\section*{How many modes does the cathode stress of a long copper rail need?}

I model a copper power rail of length $L=$ 2~mm at 378~K. A constant electric field of magnitude $\mathcal{E}=$ 100~V/m is switched on at $t=0$, and no atoms pass the two ends. My assumed parameters are an effective charge number of magnitude $Z=$ 1 with the wind force pointing from cathode to anode, an atomic volume $\Omega=$ 0.012~nm$^3$, an atomic diffusivity $D=$ 0.1~nm$^2$/s, and a void that nucleates when the cathode stress has risen by $\sigma_c=$ 40~MPa.

I expanded the stress in cosine modes and kept the first five that contribute. The sum puts the cathode above $\sigma_c$ at $t=0$, although the stress rise there has to be zero. How large is the truncation error, and how many modes give the cathode stress at nucleation to within 1~percent of $\sigma_c$?

\section*{Answer}

Let $\sigma$ be the rise of the hydrostatic stress above its uniform initial value, with tension positive. Let $G=Ze\mathcal{E}/\Omega$ be the wind force per atomic volume and $\kappa$ the stress diffusivity derived below. With the first $N$ odd modes kept, the sum lies above the full series at the cathode by an amount $E_N(t)$ that obeys
\begin{equation}
0<E_N(t)<\frac{GL}{\pi^2N}\,e^{-(2N+1)^2\pi^2\kappa t/L^2},\qquad t\ge 0,\quad N\ge 1 .
\label{main}
\end{equation}
The error is thus below $GL/(\pi^2N)$ at any time. This limit scales with $GL$, whereas a void that nucleates early forms at a stress far below $GL$. The five problems below derive the bound and apply it to your rail.

\subsection*{Problem 1: the stress equation}

The cathode is at $x=0$ and the anode at $x=L$. The chemical potential of an atom is $-\Omega\sigma$ plus a constant. Rigid surroundings fix the volume of each line element, and the stress in it is hydrostatic. Derive the equation for $\sigma(x,t)$ to first order in the change of atomic concentration, and put it in dimensionless form.

\textbf{Solution.} The stress gradient and the wind force drive an atomic flux towards the anode,
\begin{equation}
J=\frac{CD}{k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+Ze\mathcal{E}\right)
=\frac{CD\Omega}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),
\end{equation}
where $C$ is the number of atoms per volume. When atoms leave an element of fixed volume, the remaining ones are stretched to fill it. With bulk modulus $B$ this gives $\delta\sigma=-B\,\delta C/C$. Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, then becomes
\begin{equation}
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right),
\qquad \kappa=\frac{DB\Omega}{k_BT}.
\end{equation}
The blocked ends require $J=0$, hence $\partial\sigma/\partial x=-G$ at $x=0$ and $x=L$. Set $z=x/L$, $\tau=\kappa t/L^2$ and $s=\sigma/(GL)$. Since $G$ is uniform,
\begin{equation}
\frac{\partial s}{\partial\tau}=\frac{\partial^2s}{\partial z^2},\qquad
\left.\frac{\partial s}{\partial z}\right|_{z=0,1}=-1,\qquad s(z,0)=0 .
\label{bvp}
\end{equation}

\subsection*{Problem 2: the modal series}

Solve \eqref{bvp} and evaluate the result at the cathode.

\textbf{Solution.} Integrating the diffusion equation over $0<z<1$ gives the difference of the two end slopes, which is zero. The mean of $s$ therefore stays at its initial value, zero. The steady profile has slope $-1$ and zero mean, so it is $\tfrac12-z$.

The difference between this profile and $s$ has zero slope at both ends. It can be expanded in the functions $\cos n\pi z$, each of which decays as $e^{-n^2\pi^2\tau}$. At $\tau=0$ the difference equals $\tfrac12-z$, whose coefficients for $n\ge1$ are
\begin{equation}
a_n=2\int_0^1\left(\tfrac12-z\right)\cos(n\pi z)\,dz=\frac{2\left[1-(-1)^n\right]}{n^2\pi^2}.
\end{equation}
They vanish for even $n$ and equal $4/(n^2\pi^2)$ for odd $n$. At $z=0$ each cosine is 1. Writing $n=2k+1$,
\begin{equation}
s(0,\tau)=\frac12-\frac{4}{\pi^2}\sum_{k=0}^{\infty}\frac{e^{-(2k+1)^2\pi^2\tau}}{(2k+1)^2}.
\label{series}
\end{equation}
At $\tau=0$ the sum is $\pi^2/8$ and the stress rise is zero, as the initial condition demands.

\subsection*{Problem 3: the truncation error}

Keep the terms $k=0,\dots,N-1$ of \eqref{series}. Bound the error from above at any time, and from both sides at $t=0$.

\textbf{Solution.} The omitted terms are positive and enter the stress with a minus sign. The truncated stress $s_N$ therefore lies above $s$ by
\begin{equation}
R_N(\tau)=s_N(0,\tau)-s(0,\tau)=\frac{4}{\pi^2}\sum_{k=N}^{\infty}\frac{e^{-(2k+1)^2\pi^2\tau}}{(2k+1)^2}.
\end{equation}
Start with $\tau=0$. Since $(2k+1)^2=2k(2k+2)+1$, each term satisfies
\begin{equation}
\frac{1}{(2k+1)^2}<\frac{1}{2k(2k+2)}=\frac14\left(\frac1k-\frac1{k+1}\right),
\end{equation}
and the sum over $k\ge N$ telescopes to $1/(4N)$. In the other direction,
\begin{equation}
\frac{1}{(2k+1)^2}>\frac{1}{(2k+1)(2k+3)}=\frac12\left(\frac1{2k+1}-\frac1{2k+3}\right),
\end{equation}
which telescopes to $1/[2(2N+1)]$. Multiplying both sums by $4/\pi^2$ gives
\begin{equation}
\frac{1}{\pi^2\left(N+\frac12\right)}<R_N(0)<\frac{1}{\pi^2N}.
\label{twosided}
\end{equation}
The product $N R_N(0)$ tends to $1/\pi^2$ as $N\to\infty$, so no smaller coefficient would serve for all $N$ at $t=0$.

For $\tau\ge0$ no exponential in the tail exceeds that of its first term, $k=N$. Hence
\begin{equation}
0<R_N(\tau)\le e^{-(2N+1)^2\pi^2\tau}R_N(0)<\frac{e^{-(2N+1)^2\pi^2\tau}}{\pi^2N}.
\label{decay}
\end{equation}
Restoring the units with $E_N=GL\,R_N$ gives \eqref{main}.

The lower bound in \eqref{twosided} explains a false start. If $\sigma_c\le GL/[\pi^2(N+\tfrac12)]$, the truncated stress exceeds $\sigma_c$ at $t=0$, and the sum has no nucleation time at all.

\subsection*{Problem 4: a void that nucleates early}

Find the cathode stress for $\kappa t\ll L^2$ with bounds on its error, and from it the nucleation time.

\textbf{Solution.} For $\tau>0$ the series \eqref{series} may be differentiated term by term:
\begin{equation}
\frac{ds}{d\tau}=4\sum_{k=0}^{\infty}e^{-(2k+1)^2\pi^2\tau}.
\end{equation}
Poisson's summation formula, applied to the Gaussian sum over all odd integers, turns this into
\begin{equation}
\frac{ds}{d\tau}=\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^me^{-m^2/(4\tau)}\right].
\label{poisson}
\end{equation}
The sum alternates in sign and its terms shrink, so the bracket lies between $1-2e^{-1/(4\tau)}$ and 1. The exponential grows with $\tau$. Replacing it by its value at the upper limit while integrating from 0 to $\tau$ gives
\begin{equation}
2\sqrt{\frac{\tau}{\pi}}\left(1-2e^{-1/(4\tau)}\right)<s(0,\tau)<2\sqrt{\frac{\tau}{\pi}} .
\label{early}
\end{equation}
In physical units the upper bound is $2G\sqrt{\kappa t/\pi}$, in which $L$ has dropped out. Setting it equal to $\sigma_c$ yields
\begin{equation}
t_n\simeq\frac{\pi}{4\kappa}\left(\frac{\sigma_c}{G}\right)^2,\qquad
\tau_n=\frac{\kappa t_n}{L^2}=\frac{\pi}{4}\left(\frac{\sigma_c}{GL}\right)^2 .
\label{tn}
\end{equation}
At this time the stress falls short of $\sigma_c$ by a fraction smaller than $2e^{-1/(4\tau_n)}$.

\subsection*{Problem 5: the copper rail}

The compiled room-temperature elastic constants of copper (Blaschke) are $C_{11}=$ 168.3~GPa and $C_{12}=$ 121.2~GPa. Take them as the model's values at 378~K. Find the nucleation time, explain the failure of the five-mode sum, and choose $N$.

\textbf{Solution.} Equal strains $\epsilon$ along the three axes of a cubic crystal give a stress $(C_{11}+2C_{12})\epsilon$ and a volume strain $3\epsilon$. The bulk modulus is therefore
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},
\end{equation}
which is 137~GPa. The stress diffusivity becomes $\kappa=$ 31.5~nm$^2$/s. The wind force gives $G=$ 1.34~GPa/mm, hence $GL=$ 2.67~GPa.

\emph{Nucleation time.} Equation \eqref{tn} gives $t_n=$ 2.24 × 10⁷~s. This is less than a thousandth of $L^2/\kappa$, and the fraction $2e^{-1/(4\tau_n)}$ is below one part in a million, so the early law applies. The time rests on the assumed parameters and belongs to the model.

\emph{Five modes.} At $t=0$ the five-mode sum gives 53.9~MPa, just under its bound $GL/(5\pi^2)=$ 54.1~MPa. All of this stress is truncation error, and it exceeds the threshold of 40~MPa. The five-mode sum therefore reports a void before any atom has moved.

\emph{Accuracy at any time.} Let $\delta=$ 1~percent be the tolerated error as a fraction of $\sigma_c$. The time-independent bound meets it when
\begin{equation}
N\ge\frac{GL}{\pi^2\,\delta\,\sigma_c},
\end{equation}
for which $N=$ 677 modes suffice.

\emph{Accuracy at nucleation.} At $t=t_n$ the exponential in \eqref{main} helps, and the condition becomes
\begin{equation}
\frac{GL}{\pi^2N}\,e^{-(2N+1)^2\pi^2\tau_n}\le\delta\,\sigma_c .
\end{equation}
The left side falls as $N$ grows. The smallest integer that satisfies the condition is $N=$ 22.

\emph{Check on the time.} The truncated stress rises steadily with time, because each retained exponential decays. With 22 modes it starts below $\sigma_c$ and tends to $GL/2$, which is above $\sigma_c$, so it crosses the threshold once. Since $s_N>s$, the crossing comes too early. Solving for it numerically gives a time 0.23~percent shorter than $t_n$.

The plot below shows the cathode stress rise against $t/t_n$ for your rail, with $L=$ 2 mm, $T=$ 378 K and $\mathcal{E}=$ 100 V/m held fixed, from the truncated sums with 5 and 22 modes and from the early law $2G\sqrt{\kappa t/\pi}$. The five-mode sum lies above $\sigma_c$ throughout. The sum with 22 modes also starts too high, but it has all but joined the early law by the time the stress reaches the threshold.

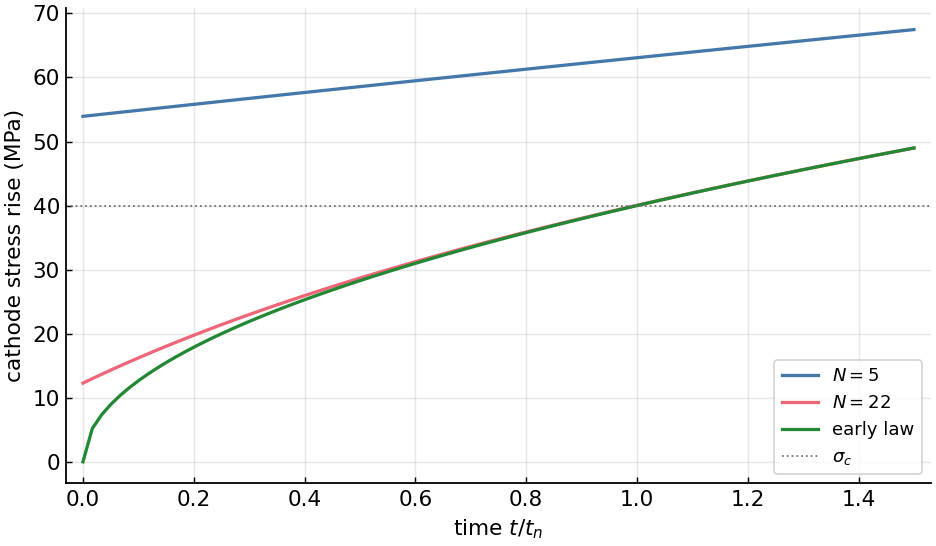

For your rail, then, 22 odd modes give the cathode stress at nucleation to within 1~percent of $\sigma_c$, while 677 modes guarantee the same absolute accuracy from $t=0$ onwards.